# Why do development paths in a resist turn toward the slower resist?

I am working through resist profiles at a space edge exposed at 248 nm. The arrival time $T(\mathbf r)$ of the developer front obeys the eikonal equation

$$|\nabla T|=\frac{1}{R(\mathbf r)},$$

where $R$ is the local development rate. From this I would like to derive the curvature of the development paths, including its sign. I expect the curvature vector to be minus the part of $\nabla\ln R$ perpendicular to the path, so that a path turns toward slower resist. How does that fit with the idea that the developer takes the quickest route? When is a path straight? And how strongly does a path bend at such an edge?

---

## Answer

Let $\mathbf t$ be the unit tangent of a development path, pointing in the direction of advance, and let $s$ be arc length along it. The law is

$$\boxed{\;\boldsymbol\kappa\equiv\frac{d\mathbf t}{ds}=-\Big[\nabla\ln R-\mathbf t\,(\mathbf t\cdot\nabla\ln R)\Big]=-(\nabla\ln R)_\perp\;}$$

Your sign is right. It also agrees with least time: a path that curves toward the slow side bulges toward the fast side of its own chord. Both statements are derived below.

### 1. Premises and conventions

1. The rate $R(\mathbf r)$ is positive. It depends on position, but not on time or on the orientation of the front.
2. Each element of the front moves along its own normal, into undeveloped resist, at speed $R$.
3. In the region considered, each point is reached at one time $T(\mathbf r)$, and $T$ is twice continuously differentiable. Places where separate parts of the front collide and form a crease are thereby excluded.
4. A development path is a curve that is everywhere normal to the successive fronts $T=\text{constant}$, followed toward later times.

The curvature vector $\boldsymbol\kappa=d\mathbf t/ds$ points to the side toward which the path turns. Its length is the reciprocal of the radius of curvature. Because $\mathbf t\cdot\mathbf t=1$, differentiation gives $\mathbf t\cdot\boldsymbol\kappa=0$, so $\boldsymbol\kappa$ is perpendicular to the path.

### 2. From front motion to the eikonal equation

During a short time $dt$ a front element moves by $R\,\mathbf t\,dt$. The arrival time at its new position is later by $dt$, so to first order

$$dt=\nabla T\cdot(R\,\mathbf t\,dt),\qquad\text{hence}\qquad R\,\mathbf t\cdot\nabla T=1.$$

The gradient $\nabla T$ is normal to the surfaces of constant $T$ and points toward later times. It is therefore parallel to $\mathbf t$, and the last equation fixes its length:

$$\mathbf p\equiv\nabla T=\frac{\mathbf t}{R},\qquad |\mathbf p|=\frac1R. \tag{1}$$

This is the eikonal equation together with the direction of the path. The vector $\mathbf p$ is the slowness vector: it points along the path and has the magnitude of a reciprocal speed.

Since $T$ is twice continuously differentiable and $|\nabla T|>0$, the field $\mathbf t=\nabla T/|\nabla T|$ is continuously differentiable. One path therefore passes through each point of the region, and its curvature is defined there.

### 3. How the slowness vector changes along a path

The derivative of any quantity along the path is $d/ds=\mathbf t\cdot\nabla$. Apply this to component $i$ of $\mathbf p$, summing over the repeated index $j$ and using $\mathbf t=R\mathbf p$:

$$\frac{dp_i}{ds}=t_j\,\partial_jp_i=R\,p_j\,\partial_j\partial_iT.$$

The second derivatives of $T$ commute, so $\partial_j\partial_iT=\partial_ip_j$. This turns the right-hand side into the gradient of a square:

$$\frac{dp_i}{ds}=R\,p_j\,\partial_ip_j=\frac R2\,\partial_i(p_jp_j)=\frac R2\,\partial_i\!\left(\frac1{R^2}\right).$$

The last equality uses the eikonal equation. Carrying out the derivative,

$$\frac{d\mathbf p}{ds}=\frac R2\left(-\frac{2}{R^3}\right)\nabla R=-\frac{\nabla R}{R^2}=\nabla\!\left(\frac1R\right). \tag{2}$$

The unknown second derivatives of $T$ have dropped out. The change of $\mathbf p$ along the path is determined by the rate field alone.

### 4. From slowness to curvature

The slowness vector changes in length as well as in direction. To isolate the direction, differentiate $\mathbf t=R\mathbf p$ with the product rule:

$$\frac{d\mathbf t}{ds}=\frac{dR}{ds}\,\mathbf p+R\,\frac{d\mathbf p}{ds}.$$

In the first term, $dR/ds=\mathbf t\cdot\nabla R$ and $\mathbf p=\mathbf t/R$. In the second, insert equation (2):

$$\frac{d\mathbf t}{ds}=\mathbf t\,\frac{\mathbf t\cdot\nabla R}{R}-\frac{\nabla R}{R}.$$

Since $\nabla R/R=\nabla\ln R$, this becomes

$$\boldsymbol\kappa=-\Big[\nabla\ln R-\mathbf t\,(\mathbf t\cdot\nabla\ln R)\Big]=-(\nabla\ln R)_\perp. \tag{3}$$

The bracket is $\nabla\ln R$ with its component along the path removed, which is what the subscript $\perp$ means. This proves the law.

Multiplying $R$ everywhere by one constant leaves $\nabla\ln R$ unchanged. For a given starting point and direction, such a change alters the time taken along the path but not its shape.

### 5. Direction of turning, and straight paths

Let $\chi$ be the angle between $\mathbf t$ and $\nabla R$ at a point where $\nabla R\neq0$. The perpendicular part of $\nabla\ln R$ has length $|\nabla\ln R|\sin\chi$, so

$$|\boldsymbol\kappa|=|\nabla\ln R|\sin\chi,\qquad
\boldsymbol\kappa\cdot\nabla\ln R=-|\nabla\ln R|^2\sin^2\chi\le0.$$

Whenever the curvature is nonzero, the second expression is negative. The curvature vector then has a component toward decreasing rate: **the path turns toward slower resist**.

The curvature vanishes at a point when $\nabla R$ is zero there, or is parallel or antiparallel to the path. A whole segment is straight exactly when this condition holds at each of its points, because $d\mathbf t/ds=0$ along the segment means that $\mathbf t$ is constant. If the condition holds at one isolated point, the path has zero curvature at that point but can bend on either side of it.

**A flat film with a depth-dependent rate.** Let $z$ be depth below a flat top surface, let $R=R(z)$, and let development start everywhere on $z=0$ at time zero. Then

$$T(z)=\int_0^z\frac{dz'}{R(z')}$$

satisfies the eikonal equation. Its gradient is vertical, as is $\nabla R$. The paths are vertical straight lines, although the speed along them varies.

**An oblique path in the same rate field.** Now let a path make an angle $\theta$ with the downward vertical, where $0<\theta<\pi/2$. The rate does not depend on the lateral coordinate $x$, so equation (2) gives $dp_x/ds=0$, or

$$\frac{\sin\theta}{R(z)}=\text{constant}.$$

If the rate falls with depth, $\sin\theta$ must fall as the path descends. The path turns toward the vertical, and thus toward the deeper, slower resist. This confirms the sign in equation (3) by a separate route.

### 6. Why this agrees with the quickest route

Take two points $A$ and $B$ on one development path, and any other curve $C$ from $A$ to $B$ that stays in the region. The time needed to follow $C$ at the local rate satisfies

$$\int_C\frac{ds}{R}=\int_C|\nabla T|\,ds\ \ge\ \int_C\nabla T\cdot d\mathbf r=T(B)-T(A). \tag{4}$$

The inequality holds because the component of $\nabla T$ along a curve cannot exceed its length. On the development path the two are equal. The development path is therefore a quickest route between $A$ and $B$ within the region.

To see on which side of its chord this route runs, expand the path about a point $\mathbf r_0$, with a small arc length $h$ on either side:

$$\mathbf r(\pm h)=\mathbf r_0\pm h\,\mathbf t+\frac{h^2}{2}\boldsymbol\kappa+o(h^2).$$

The midpoint of the chord is the average of the two end positions, $\mathbf r_0+\tfrac12h^2\boldsymbol\kappa+o(h^2)$. The displacement from the chord's midpoint to the path is therefore

$$\boldsymbol\delta=-\frac{h^2}{2}\boldsymbol\kappa+o(h^2)=\frac{h^2}{2}(\nabla\ln R)_\perp+o(h^2).$$

Where the curvature is nonzero and $h$ is small enough, $\boldsymbol\delta\cdot\nabla\ln R>0$. The path bulges toward **faster** resist, and to come back to the far end of the chord it must curve toward **slower** resist. The two descriptions refer to the same bend.

### 7. A rate model for the space edge

Consider a positive-tone resist, in which the exposed space dissolves faster than the line. Let $x$ increase from the space into the line, with the edge at $x=0$, and let $z$ increase downward from the flat top surface. Development starts on $z=0$ at time zero.

**The image.** Two coherent plane waves of equal amplitude and vacuum wavelength $\lambda$ arrive at angles whose sines are $\pm g$. Their electric fields are perpendicular to the plane of incidence, so they add as scalars. At lateral distance $u$ from the centre of the space, with the waves in phase at $u=0$,

$$I(u)\propto\left|e^{2\pi igu/\lambda}+e^{-2\pi igu/\lambda}\right|^2\propto\cos^2\!\left(\frac{2\pi gu}{\lambda}\right).$$

The image is taken to be uniform in depth. Define the edge as the place where the intensity is half its maximum, so that $2\pi gu/\lambda=\pi/4$. The logarithmic slope there is

$$\frac{d\ln I}{dx}=-\frac{4\pi g}{\lambda}\tan\frac\pi4=-\frac{4\pi g}{\lambda}.$$

**The rate.** Let the model resist obey $R\propto I^q$ at the edge. Then $d\ln R/dx=q\,d\ln I/dx$, which defines a length $\ell$:

$$\frac{d\ln R}{dx}=-\frac1\ell,\qquad \ell=\frac{\lambda}{4\pi qg}. \tag{5}$$

The model keeps this logarithmic slope constant from some position $x=-b$ inside the space, with $b>0$, through the edge and into the line:

$$R(x)=R_e\,e^{-x/\ell}\quad(x\ge-b),$$

where $R_e$ is the rate at the edge. For $x<-b$ the rate stays at its value at $x=-b$.

**The path.** Write $\mathbf t=(\sin\theta,\cos\theta)$ in the order $(x,z)$. Then $d\mathbf t/ds=(\cos\theta,-\sin\theta)\,d\theta/ds$. The vector $(\cos\theta,-\sin\theta)$ is a unit vector perpendicular to the path, so projecting equation (3) on it gives

$$\frac{d\theta}{ds}=-\cos\theta\,\frac{d\ln R}{dx}=\frac{\cos\theta}{\ell}.$$

Along the path $dz/ds=\cos\theta$. Division gives $d\theta/dz=1/\ell$. The front starts flat, so its normal is vertical at the surface and $\theta=0$ at $z=0$. Therefore

$$\theta=\frac z\ell,\qquad 0\le z<\frac{\pi\ell}{2}.$$

The lateral position follows from $dx/dz=\tan\theta$. For a path that enters at the edge,

$$x(z)=\int_0^z\tan\frac{z'}\ell\,dz'=-\ell\ln\cos\frac z\ell. \tag{6}$$

This is positive for $z>0$, so the path moves into the line, where the resist is slower.

**The time.** Equation (6) gives $e^{-x/\ell}=\cos(z/\ell)$, so the rate along this path is $R=R_e\cos\theta$. With $ds=dz/\cos\theta$, the time to reach depth $z$ is

$$t(z)=\int_0^z\frac{dz'}{R_e\cos^2(z'/\ell)}=\frac{\ell}{R_e}\tan\frac z\ell. \tag{7}$$

**Check that no other route from the surface is quicker.** Define for all $x$

$$\phi(x,z)=\frac{\ell}{R_e}e^{x/\ell}\times\begin{cases}\sin(z/\ell),&0\le z\le\pi\ell/2,\\[2pt]1,&z>\pi\ell/2.\end{cases}$$

This function and its first derivatives are continuous, and it vanishes on $z=0$. In the upper range,

$$|\nabla\phi|^2=\frac{e^{2x/\ell}}{R_e^2}\left(\sin^2\frac z\ell+\cos^2\frac z\ell\right)=\frac{e^{2x/\ell}}{R_e^2},$$

and the lower range gives the same value. Hence $|\nabla\phi|=1/R$ for $x\ge-b$. For $x<-b$ the rate is $R_ee^{b/\ell}$, which is smaller than $R_ee^{-x/\ell}$, so there $|\nabla\phi|<1/R$.

The argument of equation (4), with $\phi$ in place of $T$, now shows that any curve from the surface to a point $P$ takes at least the time $\phi(P)$. On the path (6), $e^{x/\ell}=1/\cos(z/\ell)$, so $\phi=(\ell/R_e)\tan(z/\ell)$. This equals the time in equation (7), so the path attains the lower bound. The result holds for any film thickness that contains the path.

### 8. Numerical illustration

Take $\lambda=$ 248 nm and follow the path that enters at the edge down to a depth of 30 nm. The model parameters are an assumed beam sine $g=$ 0.2, an assumed rate exponent $q=$ 3 and an assumed edge rate $R_e=$ 50 nm/s. The results below belong to this model resist.

Equation (5) gives $\ell=$ 32.9 nm. At the surface the path is perpendicular to the rate gradient, so this is also its initial radius of curvature. The solution (6) applies down to $\pi\ell/2=$ 51.7 nm, which exceeds the chosen depth.

At that depth:

| Quantity | Formula | Value |
|---|---|---|
| Angle from the vertical | $\theta=z/\ell$ | 52.3° |
| Shift into the line | $x=-\ell\ln\cos\theta$ | 16.1 nm |
| Local rate | $R_e\cos\theta$ | 30.6 nm/s |
| Arrival time | $(\ell/R_e)\tan\theta$ | 0.850 s |

Two straight routes to the same end point provide a comparison. A vertical descent from the surface directly above it runs at the constant rate $R_e\cos\theta$ and takes

$$t_{\rm vert}=\frac{z}{R_e\cos\theta},$$

or 0.980 s. The straight chord from the entry point at the edge takes

$$t_{\rm chord}=\frac{\sqrt{x^2+z^2}}{R_e}\int_0^1e^{vx/\ell}\,dv=\frac{\sqrt{x^2+z^2}}{R_e}\,\frac{\ell}{x}\left(\frac1{\cos\theta}-1\right),$$

or 0.880 s. Both are slower than the curved path. The developer first descends in the faster resist near the edge and then turns into the slower line, as the curvature law requires.

How does the development path run compared with the two straight routes to the same end point? The lateral position $x$ of each route is plotted against depth $z$ for $\lambda=$ 248 nm, $g=$ 0.2 and $q=$ 3, with the edge at $x=0$ and slower resist toward larger $x$. Between its end points the development path stays at smaller $x$ than the chord, in faster resist, and it steepens toward the line as the depth grows.

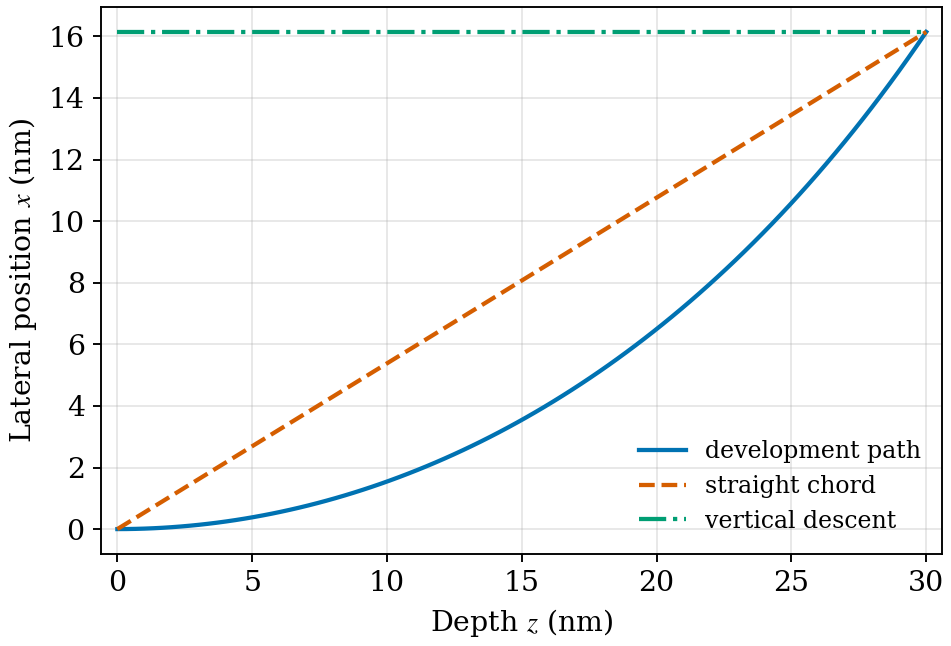

